# Appendix: Invisible mask components and the freedom count, limits and scaling

## A.1 Premises and statement

Lengths and frequencies refer to the wafer scale. The mask is thin: its transmission $t(\mathbf x)$ does not depend on the angle of incidence. The imaging is scalar, the image space has index 1, and the source points are mutually incoherent. With $T(\mathbf g)=\int t\,e^{-2\pi i\mathbf g\cdot\mathbf x}d^2x$ and a source $S$ normalised to $\int S\,d^2s=1$, the image at defocus $z$ is

$$I(\mathbf x;z)=\int d^2s\,S(\mathbf s)\left|\int d^2f\,P(\mathbf f;z)\,T(\mathbf f-\mathbf s)\,e^{2\pi i\mathbf f\cdot\mathbf x}\right|^2 .$$

The pupil function $P$ vanishes for $|\mathbf f|>\mathrm{NA}/\lambda$. The source is a uniform annulus, $\sigma_i\le|\mathbf s|\lambda/\mathrm{NA}\le\sigma$, with $0\le\sigma_i<\sigma\le1$.

A mask component $\mathbf g$ enters through the source point $\mathbf s$ if $|\mathbf g+\mathbf s|\le\mathrm{NA}/\lambda$. The triangle inequality then gives $|\mathbf g|\le|\mathbf g+\mathbf s|+|\mathbf s|\le f_c$, where

$$f_c=(1+\sigma)\frac{\mathrm{NA}}{\lambda}.$$

**Two masks whose spectra differ only at $|\mathbf g|>f_c$ give identical images at every focus.** Defocus changes the phase of $P$ and leaves its support unchanged, and the same holds for aberrations.

The disc $|\mathbf g|<f_c$ has no dark interior. For a given $\mathbf g$, take $\mathbf s$ antiparallel to it, with the length in the annulus that is closest to $|\mathbf g|$. The two lengths then differ by less than $\mathrm{NA}/\lambda$ for $\sigma_i<1$, so $\mathbf g$ passes for this source point and for its neighbours in the annulus.

The spectrum of a nonzero localised change of the mask cannot lie wholly at $|\mathbf g|>f_c$. The spectrum of a nonzero integrable function of bounded support is analytic, so it cannot vanish throughout a disc.

## A.2 Dimensional analysis

In focus and without aberrations, $\lambda$ and NA enter through one length, $\Lambda=\lambda/\mathrm{NA}$. The shortest visible period and the number of transmitted complex coefficients per unit area must therefore have the forms $\Lambda\,\phi(\sigma,\sigma_i)$ and $\Lambda^{-2}\psi(\sigma,\sigma_i)$. The support argument fixes both functions:

$$p_c=\frac{\Lambda}{1+\sigma},\qquad n=\frac{\pi(1+\sigma)^2}{\Lambda^2}.$$

The count follows from a periodic cell of area $A$, whose orders have density $A$ in the frequency plane, in the limit of a large cell. The inner radius $\sigma_i$ drops out of both results. A single source point transmits a disc of radius $1/\Lambda$, so the coherent count is

$$n_0=\pi\left(\frac{\mathrm{NA}}{\lambda}\right)^2 .$$

Defocus adds the group $z/\lambda$ and makes NA a separate parameter. A cell side $L$ and a pixel side $a$ add $L/p_c$ and $a/p_c$.

The numbers below use $\lambda=$ 248 nm, NA = 0.80, and assumed annulus radii $\sigma=$ 0.8 and $\sigma_i=$ 0.5. These give $\Lambda=$ 310 nm and $p_c=$ 172 nm. A line grating of shorter period than $p_c$ and open fraction $d$ sends its zeroth order alone to the wafer. Its image is the uniform intensity $d^2$, the same as that of a uniform film of amplitude transmission $d$.

## A.3 Source radius: count and weight

The two ends of the range of $\sigma$ are

$$\frac{n}{n_0}=1+2\sigma+\sigma^2,\qquad \frac{n}{n_0}=4\left[1-(1-\sigma)+\tfrac14(1-\sigma)^2\right].$$

The first form is ordered for small $\sigma$, the second for $\sigma$ near 1. The frequencies added by the source equal the coherent disc in area when $(1+\sigma)^2=2$, at $\sigma=\sqrt2-1=$ 0.414.

The added components do not pass for every source point. Let $q=|\mathbf g|\Lambda$, and let $V(q)$ be the fraction of the source for which $\mathbf g$ passes. Exchanging the order of integration gives

$$\int V\,d^2g=\int d^2s\,S(\mathbf s)\int_{|\mathbf g+\mathbf s|\le1/\Lambda}d^2g=n_0 .$$

The count grows with $\sigma$, while the count weighted by $V$ stays at its coherent value.

The weight $V$ is also an image contrast. For $t=1+\varepsilon\cos(2\pi\mathbf g\cdot\mathbf x)$ with small real $\varepsilon$, interference of the zeroth order with the two side orders gives, in focus and without aberrations,

$$I=1+2\varepsilon V(q)\cos(2\pi\mathbf g\cdot\mathbf x)+O(\varepsilon^2).$$

With defocus, phase factors enter the source integrals, and the triangle inequality bounds the first-order amplitude by $2|\varepsilon|V$.

## A.4 Approach to the band edge

In units of $1/\Lambda$, $V$ is the overlap of the annulus with a unit disc at distance $q$, divided by the annulus area. Let $A(\rho,q)$ be the overlap of a source disc of radius $\rho$ with that unit disc. Then

$$V(q)=\frac{A(\sigma,q)-A(\sigma_i,q)}{\pi(\sigma^2-\sigma_i^2)} .$$

Moving the unit disc outward by $dq$ removes the common chord times $dq$ from the overlap. For $1-\rho\le q\le1+\rho$ this gives

$$A(\rho,q)=\int_q^{1+\rho}\frac{\sqrt{[(1+\rho)^2-r^2]\,[r^2-(1-\rho)^2]}}{r}\,dr .$$

**Near the edge.** Put $\delta=1+\sigma-q$. For $q\ge1+\sigma_i$ the inner disc does not contribute. Expanding the chord for $\delta\ll\sigma$ and integrating term by term gives

$$V=\frac{4\delta}{3\pi(\sigma^2-\sigma_i^2)}\sqrt{\frac{2\sigma\delta}{1+\sigma}}\left\{1+\frac{3}{20}\left[\frac{3}{1+\sigma}-\frac{1+\sigma}{\sigma}\right]\delta+O(\delta^2)\right\}.$$

The contrast vanishes as $\delta^{3/2}$. A grating of period 180 nm has $\delta=$ 0.0778. The integral gives $V=$ 0.02210, the leading term 0.02226, and the two terms together 0.02210.

**Thin annulus.** For $w=\sigma-\sigma_i\to0$, $V$ becomes the fraction of a circle's circumference that lies in the unit disc:

$$V_{\rm ring}=\frac1\pi\arccos\frac{q^2+\sigma^2-1}{2q\sigma}\simeq\frac1\pi\sqrt{\frac{2\delta}{\sigma(1+\sigma)}} .$$

For $w\ll\sigma$ the leading edge law equals this square root times $2\delta/(3w)$. The two asymptotes therefore cross at $\delta=3w/2$: the power is $3/2$ for $\delta\ll w$ and $1/2$ for $w\ll\delta\ll\sigma$.

**Small source.** Put $q=1+\sigma u$ with $|u|\le1$ and $r=1+\sigma y$. To first order in $\sigma$ the chord is $2\sigma\sqrt{1-y^2}\,(1-\sigma y/2)$. Integration over $y$ from $u$ to 1 gives

$$\frac{A(\sigma,q)}{\pi\sigma^2}=\frac{\arccos u-u\sqrt{1-u^2}}{\pi}-\frac{\sigma(1-u^2)^{3/2}}{3\pi}+O(\sigma^2).$$

This is $V$ for a full disc source. The sharp coherent cutoff is thus spread over a band of width $2\sigma/\Lambda$.

How much of the source does a mask component use on its way to the image? The plot shows $V(q)$ for the annulus with $\sigma_i=$ 0.5 and $\sigma=$ 0.8, for a full disc of the same outer radius, and for a small disc with $\sigma=$ 0.1. The small disc cuts off close to $q=1$, whereas the two larger sources pass components up to the same edge $1+\sigma$, with a weight that falls gradually to zero.

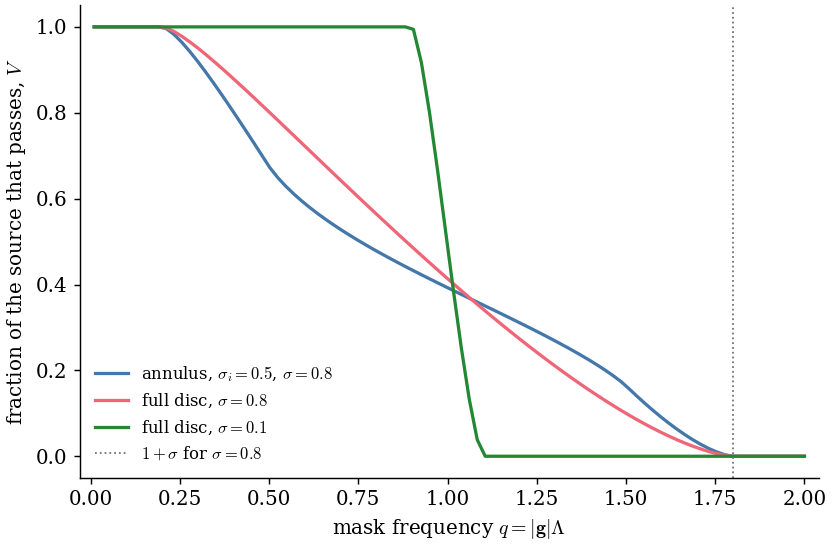

## A.5 Cell side and pixel side

**Cell.** A square cell of side $L$ has orders on a square lattice. The number transmitted, $N$, is the number of integer points in a disc of radius $R=Lf_c$. For $R<1$ one order remains and the image is uniform. For large $R$, place a unit square on each counted point. The squares have total area $N$, lie within radius $R+1/\sqrt2$ and cover the disc of radius $R-1/\sqrt2$. Hence

$$\left|N-\pi R^2\right|\le\sqrt2\,\pi R+\frac{\pi}{2}.$$

The relative error of the area count is at most $\sqrt2/R+1/(2R^2)$. The crossover from one order to several lies at $L=p_c$. For $L=$ 1000 nm, $R=$ 5.81, the area count is 106, and direct counting gives $N=$ 101.

**Pixels.** A mask of square pixels of side $a$ has one free coefficient per pixel. Its spectrum is a fixed pixel factor times a function of period $1/a$ in each direction, so the independent frequencies fill a square of side $1/a$ centred on zero. Each point of this square is a shortest member of its set of repeats. The invisible fraction $\Phi$ of the pixel freedoms is therefore the part of the square outside the disc of radius $f_c$. With $R_a=af_c$,

$$\Phi=1-\pi R_a^2\qquad(R_a\le\tfrac12).$$

Between $R_a=1/2$ and $R_a=1/\sqrt2$ the four corners remain. Close to the upper limit, with $\eta=1/\sqrt2-R_a$, each corner is to leading order a right isosceles triangle of height $\eta$ and area $\eta^2$, so $\Phi\simeq4\eta^2$. For $R_a\ge1/\sqrt2$, $\Phi=0$. Pixels of side $a=$ 20 nm give $\Phi=$ 0.958. The corner regime lies between $a=$ 86.1 nm and $a=$ 122 nm.

## A.6 Defocus and numerical aperture

Defocus multiplies the pupil function at relative radius $\rho$ by $\exp[2\pi i(z/\lambda)\sqrt{1-\mathrm{NA}^2\rho^2}]$, which has modulus 1 for $\mathrm{NA}<1$. The visible components acquire relative phases. As a scale, let $z_q$ be the defocus at which the path difference between pupil centre and edge is $\lambda/4$:

$$z_q=\frac{\lambda}{4\left(1-\sqrt{1-\mathrm{NA}^2}\right)}=\frac{\lambda}{2\,\mathrm{NA}^2}\,\frac{1+\sqrt{1-\mathrm{NA}^2}}{2}.$$

The limits are

$$z_q\simeq\frac{\lambda}{2\,\mathrm{NA}^2}\left(1-\frac{\mathrm{NA}^2}{4}\right)\ (\mathrm{NA}\ll1),\qquad z_q\simeq\frac\lambda4\left[1+\sqrt{2(1-\mathrm{NA})}\right]\ (\mathrm{NA}\to1).$$

Here $z_q=$ 155 nm, against 194 nm from the leading small-NA term. For $|z|\ll z_q$ the defocus phases across the pupil are small; for $|z|\gg z_q$ they exceed a quarter wave. The invisible set is the same in both regimes.

## A.7 Mask freedoms against image freedoms

Intensity frequencies are differences of two pupil frequencies, so they lie within $2/\Lambda$. Since $I$ is real, one image carries at most $4n_0$ real numbers per unit area in the large-cell limit. The transmitted mask spectrum carries $2n=2(1+\sigma)^2n_0$ real numbers.

* **Coherent case.** The mask supplies $2n_0$ real numbers, half the dimension of the space of band-limited intensities. A prescribed band-limited intensity therefore need not be attainable.
* **Larger source.** The counts are equal at $(1+\sigma)^2=2$, again $\sigma=\sqrt2-1$. Above this value the linear map from mask changes to image changes has a kernel of dimension at least $2[(1+\sigma)^2-2]n_0$ per unit area.
* **Real transmission.** The relation $T(-\mathbf g)=T(\mathbf g)^*$ halves the mask count, and equality moves to $\sigma=1$.

The kernel is a weaker kind of invisibility: it holds to first order, at one focus, for components inside the band. It includes a common phase change of the mask. Two focal planes allow up to $8n_0$ image numbers, which is no less than $2n$ for $\sigma\le1$, so counting then no longer forces a kernel.

## A.8 Numbers

The counts refer to a square cell of side 1000 nm and use the area formula.

| Quantity | Expression | Value |
|---|---|---|
| Coherent period limit | $\lambda/\mathrm{NA}$ | 310 nm |
| Period limit with the annulus | $\lambda/[(1+\sigma)\mathrm{NA}]$ | 172 nm |
| Longest period with no inner-disc term | $\lambda/[(1+\sigma_i)\mathrm{NA}]$ | 207 nm |
| Complex numbers, coherent | $n_0L^2$ | 32.7 |
| Complex numbers, annulus | $nL^2$ | 106 |
| Real numbers in one image, large-cell estimate of the upper bound | $4n_0L^2$ | 131 |
| First-order kernel, large-cell estimate of the lower bound | $2[(1+\sigma)^2-2]n_0L^2$ | 81.1 |

At fixed $\sigma$ the periods scale as $\lambda/\mathrm{NA}$ and the counts as $(\mathrm{NA}/\lambda)^2$. The annulus values and the kernel estimate depend on the assumed source radii.